# Peak CF₄ by-product during plasma destruction of CHF₃

A plasma abatement unit that destroys CHF₃ can form CF₄, which the same plasma then destroys. The CF₄ flow at the outlet therefore rises and falls as more energy is put into each litre of gas. This tutorial derives the height of that peak and the energy at which it occurs:

$$
c^*=\varphi\,r^{\,r/(1-r)},\qquad S^*=\beta_1\,\frac{\ln r}{r-1},\qquad r=\frac{\beta_1}{\beta_2}.
$$

Here $c^*$ is the peak CF₄ flow per inlet CHF₃ flow, $S^*$ is the specific input energy at the peak, $\varphi$ is the number of CF₄ molecules formed per CHF₃ molecule destroyed, and $\beta_1$ and $\beta_2$ are the energy constants of CHF₃ and CF₄.

## Quantities and conventions

**Specific input energy.** The specific input energy (SIE) is

$$
S=\frac{P}{Q},
$$

where $P$ is the power deposited in the gas by the discharge and $Q$ is the total inlet flow. The flow is counted in reference volume, the volume that the inlet gas would occupy at one fixed reference temperature and pressure. The same reference applies to $S$, $\beta_1$ and $\beta_2$. A convenient unit is J/cm³, which equals kJ/L.

**Relative flows.** Let $N_1$ and $N_2$ be the molar flows of CHF₃ and CF₄ at some position in the discharge, and $N_0$ the molar flow of CHF₃ at the inlet. Define

$$
x=\frac{N_1}{N_0},\qquad c=\frac{N_2}{N_0}.
$$

Molar flows count molecules, so $x$ and $c$ do not change when the gas expands on heating.

**Energy constant.** The energy constant of a species is the SIE over which its flow falls by a factor $e$ when the species is destroyed and not formed. A larger constant means that more energy is needed for the same fractional destruction.

## Premises

1. The reactor runs in steady state as a plug flow: composition is uniform over each cross-section, and there is no mixing along the flow.
2. The energy from the many microdischarges of the barrier discharge is averaged into a smooth, positive power per unit length, $w(z)$.
3. When a slice of gas receives a small additional energy $ds$ per reference volume, a fraction $ds/\beta_1$ of its CHF₃ and a fraction $ds/\beta_2$ of its CF₄ are destroyed.
4. Each destroyed CHF₃ molecule yields on average $\varphi$ molecules of CF₄, counted at the position where the CHF₃ is destroyed. The fragments of destroyed CF₄ form neither CF₄ nor CHF₃ again.
5. The inlet gas contains CHF₃ but no CF₄.
6. The positive quantities $\beta_1$, $\beta_2$ and $\varphi$ are constant along the channel, and they stay the same when $P$ or $Q$ is changed.

## Step 1: From position to energy

Up to position $z$, the gas has received the energy per reference volume

$$
s(z)=\frac{1}{Q}\int_0^z w(z')\,dz'.
$$

Since $w$ is positive, $s$ increases steadily along the channel and can replace $z$ as the coordinate. At the outlet the integral equals the whole power $P$, so $s=P/Q=S$. A function derived for $s$ inside the channel therefore gives the outlet composition when it is evaluated at $s=S$.

## Step 2: The parent

In steady state, the CHF₃ flow leaving a thin slice equals the flow entering it minus the amount destroyed per unit time. By premise 3,

$$
N_1(s+ds)=N_1(s)-N_1(s)\,\frac{ds}{\beta_1}.
$$

Division by $N_0\,ds$ gives

$$
\frac{dx}{ds}=-\frac{x}{\beta_1},\qquad x(0)=1,
$$

with the solution

$$
x(s)=e^{-s/\beta_1}.
$$

## Step 3: The balance of CF₄

Two processes change the CF₄ flow in a slice. Destruction of CHF₃ adds $\varphi\,x\,ds/\beta_1$, and destruction of CF₄ removes $c\,ds/\beta_2$. Hence

$$
\frac{dc}{ds}=\frac{\varphi}{\beta_1}\,e^{-s/\beta_1}-\frac{c}{\beta_2},\qquad c(0)=0.
$$

It is convenient to measure energy in units of $\beta_1$. With

$$
u=\frac{s}{\beta_1},\qquad r=\frac{\beta_1}{\beta_2},
$$

multiplication of the balance by $\beta_1$ gives

$$
\frac{dc}{du}=\varphi\,e^{-u}-r\,c.
$$

The ratio $r$ is below 1 when CF₄ is harder to destroy than CHF₃, in the sense that $\beta_2>\beta_1$.

## Step 4: Solving for CF₄

Move the loss term to the left and multiply by $e^{ru}$. The left side becomes the derivative of a product:

$$
\frac{d}{du}\left(c\,e^{ru}\right)=\varphi\,e^{(r-1)u}.
$$

Integrate from 0 to $u$ and use $c(0)=0$. For $r\neq1$,

$$
c\,e^{ru}=\varphi\int_0^u e^{(r-1)v}\,dv
=\frac{\varphi}{r-1}\left(e^{(r-1)u}-1\right).
$$

Multiplication by $e^{-ru}$ gives the CF₄ flow per inlet CHF₃ flow:

$$
c(u)=\frac{\varphi}{r-1}\left(e^{-u}-e^{-ru}\right).
$$

This is positive for every $u>0$. If $r>1$, both the bracket and the denominator are positive; if $r<1$, both are negative. The expression tends to zero as $u$ grows, because both exponentials do.

## Step 5: Locating the peak

Differentiate the solution and take out a factor $e^{-u}$:

$$
\frac{dc}{du}=\varphi\,e^{-u}\,h(u),\qquad
h(u)=\frac{r\,e^{-(r-1)u}-1}{r-1}.
$$

The factor $\varphi e^{-u}$ is positive, so $h$ decides the sign of the slope. It has two useful properties:

$$
h(0)=1,\qquad h'(u)=-r\,e^{-(r-1)u}<0.
$$

Thus $h$ starts positive and decreases steadily. It vanishes when $e^{(r-1)u}=r$, which gives

$$
u^*=\frac{\ln r}{r-1}.
$$

This value is positive for either sign of $r-1$, since $\ln r$ and $r-1$ have the same sign. The slope of $c$ is positive before $u^*$ and negative after it. The stationary point is therefore the one maximum of the curve, and in energy units it lies at

$$
S^*=\beta_1u^*=\beta_1\,\frac{\ln r}{r-1}.
$$

The yield $\varphi$ does not appear: it scales the whole CF₄ curve without shifting its peak.

## Step 6: The height of the peak

At the maximum $dc/du=0$, so the balance of Step 3 says that formation equals destruction:

$$
\varphi\,x^*=r\,c^*,
$$

where $x^*$ is the fraction of CHF₃ that remains at the peak. From the parent's decay,

$$
x^*=e^{-u^*}=e^{-\ln r/(r-1)}=r^{1/(1-r)}.
$$

Therefore

$$
c^*=\frac{\varphi}{r}\,r^{1/(1-r)}
=\varphi\,r^{\,1/(1-r)-1}.
$$

The exponent simplifies through

$$
\frac{1}{1-r}-1=\frac{r}{1-r},
$$

and the peak height is

$$
c^*=\varphi\,r^{\,r/(1-r)}.
$$

## Step 7: Equal energy constants

When $r=1$, the integrand in Step 4 is constant. The integral equals $u$, and

$$
c(u)=\varphi\,u\,e^{-u},\qquad
\frac{dc}{du}=\varphi(1-u)e^{-u}.
$$

The peak lies at $u^*=1$, that is $S^*=\beta_1$, and has the height $\varphi/e$. The general formulas have the same limits, because $\ln r/(r-1)\to1$ and

$$
\ln\left(r^{\,r/(1-r)}\right)=\frac{r\ln r}{1-r}\to-1
\qquad\text{as } r\to1.
$$

## Step 8: How the ratio changes the peak

Write the height as $c^*=\varphi\,g(r)$ with $g(r)=r^{r/(1-r)}$. Differentiation of its logarithm gives

$$
\frac{d\ln g}{dr}=\frac{\ln r+1-r}{(1-r)^2}.
$$

The function $r-1-\ln r$ has the derivative $1-1/r$, so its minimum lies at $r=1$, where it is zero. Hence $\ln r<r-1$ for $r\neq1$, the numerator above is negative, and $g$ decreases with $r$. Its limits are $g\to1$ as $r\to0$ and $g\to0$ as $r\to\infty$. It follows that $c^*<\varphi$ for every positive $r$.

The position of the peak behaves in a similar way:

$$
\frac{du^*}{dr}=\frac{1-1/r-\ln r}{(r-1)^2}.
$$

Putting $1/r$ in place of $r$ in the inequality gives $\ln r>1-1/r$, so this derivative is negative too. At fixed $\beta_1$, a larger $\beta_2$ means a smaller $r$. A by-product that is harder to destroy thus gives a peak that is both higher and at larger SIE.

## Step 9: A limit on the yield from the fluorine balance

In the dry gas considered here, CHF₃ is taken as the sole source of fluorine. Up to energy $s$, the destroyed CHF₃ has released $3(1-x)$ fluorine atoms per inlet molecule, and the CF₄ present holds $4c$ of them. So

$$
4c\le3(1-x).
$$

For small $u$, the solutions give $c\approx\varphi u$ and $1-x\approx u$. Division by $u$ and the limit $u\to0$ then yield

$$
\varphi\le\frac34.
$$

If, in addition, all hydrogen from the destroyed CHF₃ is bound as HF, one fluorine atom per destroyed molecule is unavailable for CF₄. The balance becomes $4c\le2(1-x)$, and the same limit gives $\varphi\le1/2$.

## Step 10: Energy that meets an outlet limit

Suppose that the outlet CF₄ flow per inlet CHF₃ flow must stay below $c_{\text{lim}}$, with $0<c_{\text{lim}}<c^*$. The curve rises from zero to $c^*$ and then falls towards zero, so it crosses this level twice. The crossing beyond the peak is the one with less CHF₃ left.

For $r<1$, a sufficient energy follows in closed form. Write the solution with positive factors and drop the subtracted exponential:

$$
c=\frac{\varphi}{1-r}\left(e^{-ru}-e^{-u}\right)
<\frac{\varphi}{1-r}\,e^{-ru}
=\frac{\varphi}{1-r}\,e^{-s/\beta_2}.
$$

The right side equals $c_{\text{lim}}$ at

$$
S_{\text{suf}}=\beta_2\ln\frac{\varphi}{(1-r)\,c_{\text{lim}}}.
$$

The logarithm is positive because $c_{\text{lim}}<c^*<\varphi$ and $1-r<1$. At $S_{\text{suf}}$ and at every larger SIE, the CF₄ flow is below the limit. This energy therefore lies beyond the second crossing. Its prefactor is $\beta_2$, the constant of the by-product.

## Numerical illustration: CHF₃ in a dry barrier discharge

Consider a model barrier discharge fed with CHF₃ in dry nitrogen. The total flow is 30 cm³/s in reference volume, and the inlet contains 1000 ppm CHF₃ by mole. All ppm values below are molar flows referred to the total inlet molar flow. The outlet CF₄ is to stay below 20 ppm.

The assumed model parameters are $\beta_1=$ 1 J/cm³ for CHF₃, $\beta_2=$ 5 J/cm³ for CF₄, and $\varphi=$ 0.3. The assumed yield satisfies both fluorine limits of Step 9. The results belong to this model.

**Ratio and peak position.** The ratio is $r=$ 0.200. The peak lies at $u^*=$ 2.01, which corresponds to $S^*=$ 2.01 J/cm³. At the stated flow, this takes a deposited power $P=QS^*=$ 60.4 W.

**Peak height.** The formula gives $c^*=$ 0.201 CF₄ molecules per inlet CHF₃ molecule, or 201 ppm. At this point 86.6 % of the CHF₃ has been destroyed.

The plot below shows the outlet CF₄ flow against SIE for the model value $\beta_2=$ 5 J/cm³ and for two other values, 2 and 10 J/cm³, with $\beta_1=$ 1 J/cm³, $\varphi=$ 0.3 and 1000 ppm CHF₃ at the inlet held fixed. As $\beta_2$ increases, the peak becomes higher and moves to larger SIE, and the CF₄ flow falls more slowly beyond it.

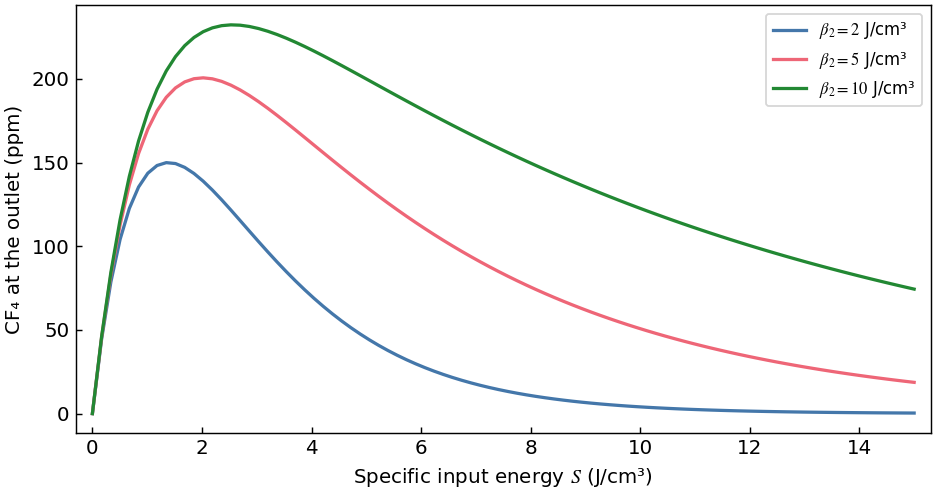

**Balance at the peak.** The destroyed CHF₃ has formed $\varphi(1-x^*)$ CF₄ molecules per inlet molecule, equal to 260 ppm. Of this amount, 59.3 ppm has been destroyed again, and the rest is the peak flow.

**Meeting the limit.** The sufficient energy of Step 10 is $S_{\text{suf}}=$ 14.7 J/cm³, which needs 440 W. The table follows both gases from half the peak energy to this operating point.

| Operating point | SIE (J/cm³) | CHF₃ left (ppm) | CF₄ (ppm) |
|---|---:|---:|---:|
| $S^*/2$ | 1.01 | 366 | 170 |
| $S^*$ | 2.01 | 134 | 201 |
| $2S^*$ | 4.02 | 17.9 | 161 |
| $S_{\text{suf}}$ | 14.7 | 4.32 × 10⁻⁴ | 20.0 |

In this model, raising the SIE from $S^*/2$ to $S^*$ lowers the CHF₃ flow but raises the CF₄ flow. Meeting the CF₄ limit on the far side of the peak takes 7.29 times the energy at which the peak occurs.